# High-temperature electron-phonon linewidth in a normal metal

## Statement

Let $\omega$ be the energy of an electron state relative to the Fermi level, and let $\Gamma(\omega,T)=-2\,\mathrm{Im}\,\Sigma(\omega,T)$ be the phonon part of its linewidth, with $\Sigma$ the retarded self-energy. All energies, including the phonon energy $\nu$, are written without a separate $\hbar$. With the Eliashberg function $\alpha^2F(\nu)$ of the state, define

$$
\lambda=2\int_0^{\omega_m}\frac{\alpha^2F(\nu)}{\nu}\,d\nu ,\qquad
\langle\omega^n\rangle=\frac{2}{\lambda}\int_0^{\omega_m}\alpha^2F(\nu)\,\nu^{\,n-1}\,d\nu ,
$$

where $\omega_m$ is the highest phonon energy. For $k_BT$ above the phonon scale the following hold.

**At the Fermi level**, $\omega=0$:

$$
\Gamma=2\pi\lambda k_BT\left[1-\frac{\langle\omega^2\rangle}{6(k_BT)^2}+\dots\right].\tag{1}
$$

**Far from the Fermi level**, $|\omega|-\omega_m\gg k_BT$:

$$
\Gamma=2\pi\lambda k_BT\left[1+\frac{\langle\omega^2\rangle}{12(k_BT)^2}+\dots\right].\tag{2}
$$

**At a fixed ratio** $y=\omega/k_BT$, one formula contains both:

$$
\Gamma=2\pi\lambda k_BT\left[1+\frac{\langle\omega^2\rangle}{12(k_BT)^2}\left(1-\frac{3}{\cosh^2(y/2)}\right)+\dots\right].\tag{3}
$$

**Asymptote.** At every fixed $\omega$, $\Gamma-2\pi\lambda k_BT\to0$ as $T\to\infty$. The asymptote passes through the origin, and its slope $2\pi\lambda k_B$ depends on $\alpha^2F$ through $\lambda$ alone. At the Fermi level and far from it, the line through the widths at two finite temperatures has, to the order of (1) and (2), the slope (9), which also depends on $\langle\omega^2\rangle$.

## Premises

1. The self-energy is taken to second order in the electron-phonon matrix element $g$, with one phonon emitted or absorbed.
2. Phonons and electrons have equilibrium occupations $n(\nu)=1/(e^{\nu/k_BT}-1)$ and $f(\omega)=1/(e^{\omega/k_BT}+1)$.
3. The final-state density and $|g|^2$ do not change when the final energy shifts from $\omega$ to $\omega\pm\nu$. Emission and absorption then share one function,
$$\alpha^2F(\nu)=\sum_{k'}|g_{kk'}|^2\,\delta(\varepsilon_{k'}-\omega)\,\delta(\nu-\nu_{k'-k}),$$
with a sum over phonon branches implied.
4. $\alpha^2F$ is non-negative, does not depend on temperature, vanishes above $\omega_m$, and gives a finite, non-zero $\lambda$.

## Proof

### Step 1: the thermal kernel

To second order in $g$, $-2\,\mathrm{Im}\,\Sigma$ equals $\hbar$ times the sum of the golden-rule rates for scattering out of the state and into it. This sum is the rate at which a small deviation of the occupation decays: if $\dot p=-p\,r_{\rm out}+(1-p)\,r_{\rm in}$, the deviation of $p$ from its stationary value decays at $r_{\rm out}+r_{\rm in}$.

Transitions between $\omega$ and $\omega-\nu$ contribute the weight

$$
(n+1)\,[1-f(\omega-\nu)]+n\,f(\omega-\nu)=n+1-f(\omega-\nu),
$$

where the first term is emission out of the state and the second is absorption into it. Transitions between $\omega$ and $\omega+\nu$ contribute

$$
n\,[1-f(\omega+\nu)]+(n+1)\,f(\omega+\nu)=n+f(\omega+\nu).
$$

The golden-rule factor $2\pi/\hbar$ times $\hbar$ leaves $2\pi$, so

$$
\Gamma(\omega,T)=2\pi\int_0^{\omega_m}\alpha^2F(\nu)\,K\,d\nu,\qquad
K=1+2n(\nu)+f(\omega+\nu)-f(\omega-\nu).\tag{4}
$$

Set $x=\nu/k_BT$ and $y=\omega/k_BT$. Then $1+2n=\coth(x/2)$. Writing $f(\omega)=\tfrac12[1-\tanh(y/2)]$ gives

$$
f(\omega+\nu)-f(\omega-\nu)
=\tfrac12\left[\tanh\tfrac{y-x}{2}-\tanh\tfrac{y+x}{2}\right]
=-\frac{\sinh x}{\cosh x+\cosh y}.
$$

The last equality uses $\tanh a-\tanh b=\sinh(a-b)/(\cosh a\cosh b)$ and $2\cosh a\cosh b=\cosh(a+b)+\cosh(a-b)$. Hence

$$
K(x,y)=\coth\frac x2-\frac{\sinh x}{\cosh x+\cosh y}.\tag{5}
$$

$K$ is even in $y$, so electrons and holes at equal $|\omega|$ have the same width if their $\alpha^2F$ is the same.

### Step 2: the Fermi level

At $y=0$ the second term of (5) is $\tanh(x/2)$, and

$$
K(x,0)=\coth\frac x2-\tanh\frac x2=\frac{2}{\sinh x}.
$$

The partial-fraction expansion of the hyperbolic cosecant, with $a_j=j^2\pi^2$, is

$$
\frac1{\sinh x}=\frac1x-2x\sum_{j=1}^{\infty}\frac{(-1)^{j+1}}{a_j+x^2}.
$$

Insert $1/(a_j+x^2)=1/a_j-x^2/[a_j(a_j+x^2)]$ and use $\sum_j(-1)^{j+1}/a_j=1/12$:

$$
\frac1{\sinh x}=\frac1x-\frac x6+2x^3S,\qquad
S=\sum_{j=1}^{\infty}\frac{(-1)^{j+1}}{a_j(a_j+x^2)}.
$$

The terms of $S$ alternate, decrease in size and start positive, so $S>0$. Applying the same split once more gives

$$
S=\frac7{720}-x^2\sum_{j=1}^{\infty}\frac{(-1)^{j+1}}{a_j^2(a_j+x^2)}<\frac7{720},
$$

because $\sum_j(-1)^{j+1}/a_j^2=7/720$ and the remaining alternating sum is positive. Therefore, for all $x>0$,

$$
\frac1x-\frac x6<\frac1{\sinh x}<\frac1x-\frac x6+\frac{7x^3}{360}.\tag{6}
$$

Multiply (6) by $4\pi\alpha^2F$ and integrate. The definitions give $\int\alpha^2F/\nu\,d\nu=\lambda/2$, $\int\alpha^2F\,\nu\,d\nu=\lambda\langle\omega^2\rangle/2$ and $\int\alpha^2F\,\nu^3d\nu=\lambda\langle\omega^4\rangle/2$, so

$$
0<\frac{\Gamma(0,T)}{2\pi\lambda k_BT}-\left[1-\frac{\langle\omega^2\rangle}{6(k_BT)^2}\right]<\frac{7\langle\omega^4\rangle}{360(k_BT)^4}.\tag{7}
$$

This proves (1) and bounds its remainder.

### Step 3: far from the Fermi level

Since $\sinh x<e^x/2$ and $\cosh x+\cosh y>e^{|y|}/2$, the second term of (5) is smaller than $e^{x-|y|}$. It therefore lowers $\Gamma$ by less than

$$
2\pi e^{-(|\omega|-\omega_m)/k_BT}\int_0^{\omega_m}\alpha^2F\,d\nu=\pi\lambda\langle\omega\rangle\,e^{-(|\omega|-\omega_m)/k_BT},
$$

which is dropped under the condition stated for (2). The kernel left is $\coth(x/2)$. From

$$
\coth z=\frac1z+\sum_{j=1}^{\infty}\frac{2z}{a_j+z^2},\qquad
\frac1{a_j}-\frac{z^2}{a_j^2}<\frac1{a_j+z^2}<\frac1{a_j},
$$

with $\sum_j1/a_j=1/6$, $\sum_j1/a_j^2=1/90$ and $z=x/2$, it follows that

$$
\frac2x+\frac x6-\frac{x^3}{360}<\coth\frac x2<\frac2x+\frac x6.\tag{8}
$$

Multiplying by $2\pi\alpha^2F$ and integrating, the first term gives $2\pi\lambda k_BT$ and the second gives $2\pi\lambda\langle\omega^2\rangle/(12k_BT)$. This is (2). The cubic term shows that the bracket in (2) exceeds the one from the $\coth$ kernel by less than $\langle\omega^4\rangle/[720(k_BT)^4]$.

### Step 4: any fixed ratio $\omega/k_BT$

For small $x$ at fixed $y$,

$$
\frac{\sinh x}{\cosh x+\cosh y}=\frac{x}{1+\cosh y}+O(x^3)=\frac{x}{2\cosh^2(y/2)}+O(x^3).
$$

Together with (8),

$$
K=\frac2x+\frac x6\left(1-\frac{3}{\cosh^2(y/2)}\right)+O(x^3),
$$

and integration gives (3). The coefficient of $\langle\omega^2\rangle/(k_BT)^2$ rises from $-1/6$ at $y=0$ to $1/12$ as $|y|\to\infty$. It vanishes at $\cosh^2(y/2)=3$, that is at $|\omega|=$ 2.29 $k_BT$.

### Step 5: the asymptote

Because $\cosh y\ge1$, the second term of (5) lies between $0$ and $\tanh(x/2)<x/2$. With the bounds $2/x<\coth(x/2)<2/x+x/6$ this gives $|K-2/x|<x/2$ for every $y$. Integration yields

$$
\left|\Gamma(\omega,T)-2\pi\lambda k_BT\right|<\frac{\pi\lambda\langle\omega^2\rangle}{2k_BT}.
$$

The right side tends to zero as $T\to\infty$, which proves the statement on the asymptote. If a temperature-independent width $\Gamma_0$ from other scattering is added, the asymptote of the total keeps its slope and meets the axis $T=0$ at $\Gamma_0$.

## Consequence: reading $\lambda$ from a finite window

Write (1) and (2) together as $\Gamma=2\pi\lambda k_BT\,[1+s\langle\omega^2\rangle/(k_BT)^2]$, with $s=-1/6$ or $s=1/12$. The line through the widths at $T_1$ and $T_2$ has the slope

$$
\frac{\Gamma(T_2)-\Gamma(T_1)}{T_2-T_1}=2\pi k_B\lambda\left[1-\frac{s\langle\omega^2\rangle}{k_B^2T_1T_2}\right],\tag{9}
$$

since $(1/T_2-1/T_1)/(T_2-T_1)=-1/(T_1T_2)$. To this order, dividing the slope by $2\pi k_B$ overestimates $\lambda$ at the Fermi level and underestimates it far away.

The product $T\,\Gamma=2\pi\lambda k_B\,[T^2+s\langle\omega^2\rangle/k_B^2]$ carries the correction as a constant. Differences of $T\Gamma$ remove it:

$$
\lambda_2=\frac{T_2\Gamma(T_2)-T_1\Gamma(T_1)}{2\pi k_B\,(T_2^2-T_1^2)}.\tag{10}
$$

To the order of (1) and (2), $\lambda_2=\lambda$. A temperature-independent $\Gamma_0$ cancels in (9) but has to be subtracted before (10) is used.

## Illustration: a model metal surface state, 300 to 800 K

The surface band is represented by a model with assumed parameters: $\lambda=$ 0.7, highest phonon energy $\omega_m=$ 60 meV, and the spectrum $\alpha^2F(\nu)=\lambda\nu^2/\omega_m^2$ for $\nu<\omega_m$. Two states are compared, one at the Fermi level and one at an assumed depth of 500 meV below it, with the same $\alpha^2F$ assumed for both. The results are those of the model.

The prefactor of the spectrum is consistent with the definition of $\lambda$, since $2\int_0^{\omega_m}\lambda\nu/\omega_m^2\,d\nu=\lambda$. The moments are

$$
\langle\omega^2\rangle=\frac{2}{\omega_m^2}\int_0^{\omega_m}\nu^3d\nu=\frac{\omega_m^2}{2},\qquad
\langle\omega^4\rangle=\frac{2}{\omega_m^2}\int_0^{\omega_m}\nu^5d\nu=\frac{\omega_m^4}{3}.
$$

With $u=\nu/\omega_m$, equation (4) becomes

$$
\Gamma=2\pi\lambda\omega_m\int_0^1u^2\,K\!\left(\frac{\omega_mu}{k_BT},\frac{\omega}{k_BT}\right)du .
$$

The table lists widths in meV. "Integral" denotes this expression with the kernel (5).

| $T$ (K) | $2\pi\lambda k_BT$ | Fermi level, (1) | Fermi level, integral | deep state, (2) | deep state, integral |
|---|---|---|---|---|---|
| 300 | 114 | 62.7 | 77.7 | 139 | 138 |
| 500 | 190 | 159 | 163 | 205 | 204 |
| 800 | 303 | 284 | 285 | 313 | 313 |

The bound (7) on the remainder, relative to $2\pi\lambda k_BT$, is 0.188 at 300 K and 0.00372 at 800 K. The factor $e^{-(|\omega|-\omega_m)/k_BT}$ for the deep state is 0.00169 at 800 K.

The line through the integral values at 300 K and 800 K, divided by $2\pi k_B$, gives an apparent coupling of 0.766 at the Fermi level and 0.646 for the deep state. The input value 0.7 lies between them, as the signs in (9) require. Equation (10), applied to the same widths, gives 0.688 and 0.701; in both cases this is closer to the input than the slope of the line.

Step 5, the approach to the asymptote, is illustrated by the integral widths of the two model states, plotted against temperature with the line $2\pi\lambda k_BT$ for $\lambda=$ 0.7, $\omega_m=$ 60 meV and a deep state 500 meV below the Fermi level. The width at the Fermi level approaches the line from below, and that of the deep state approaches it from above.

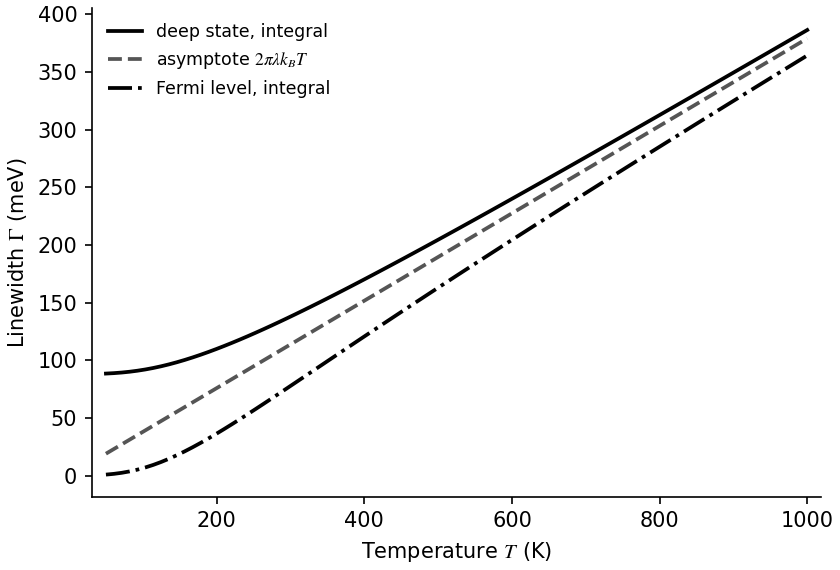

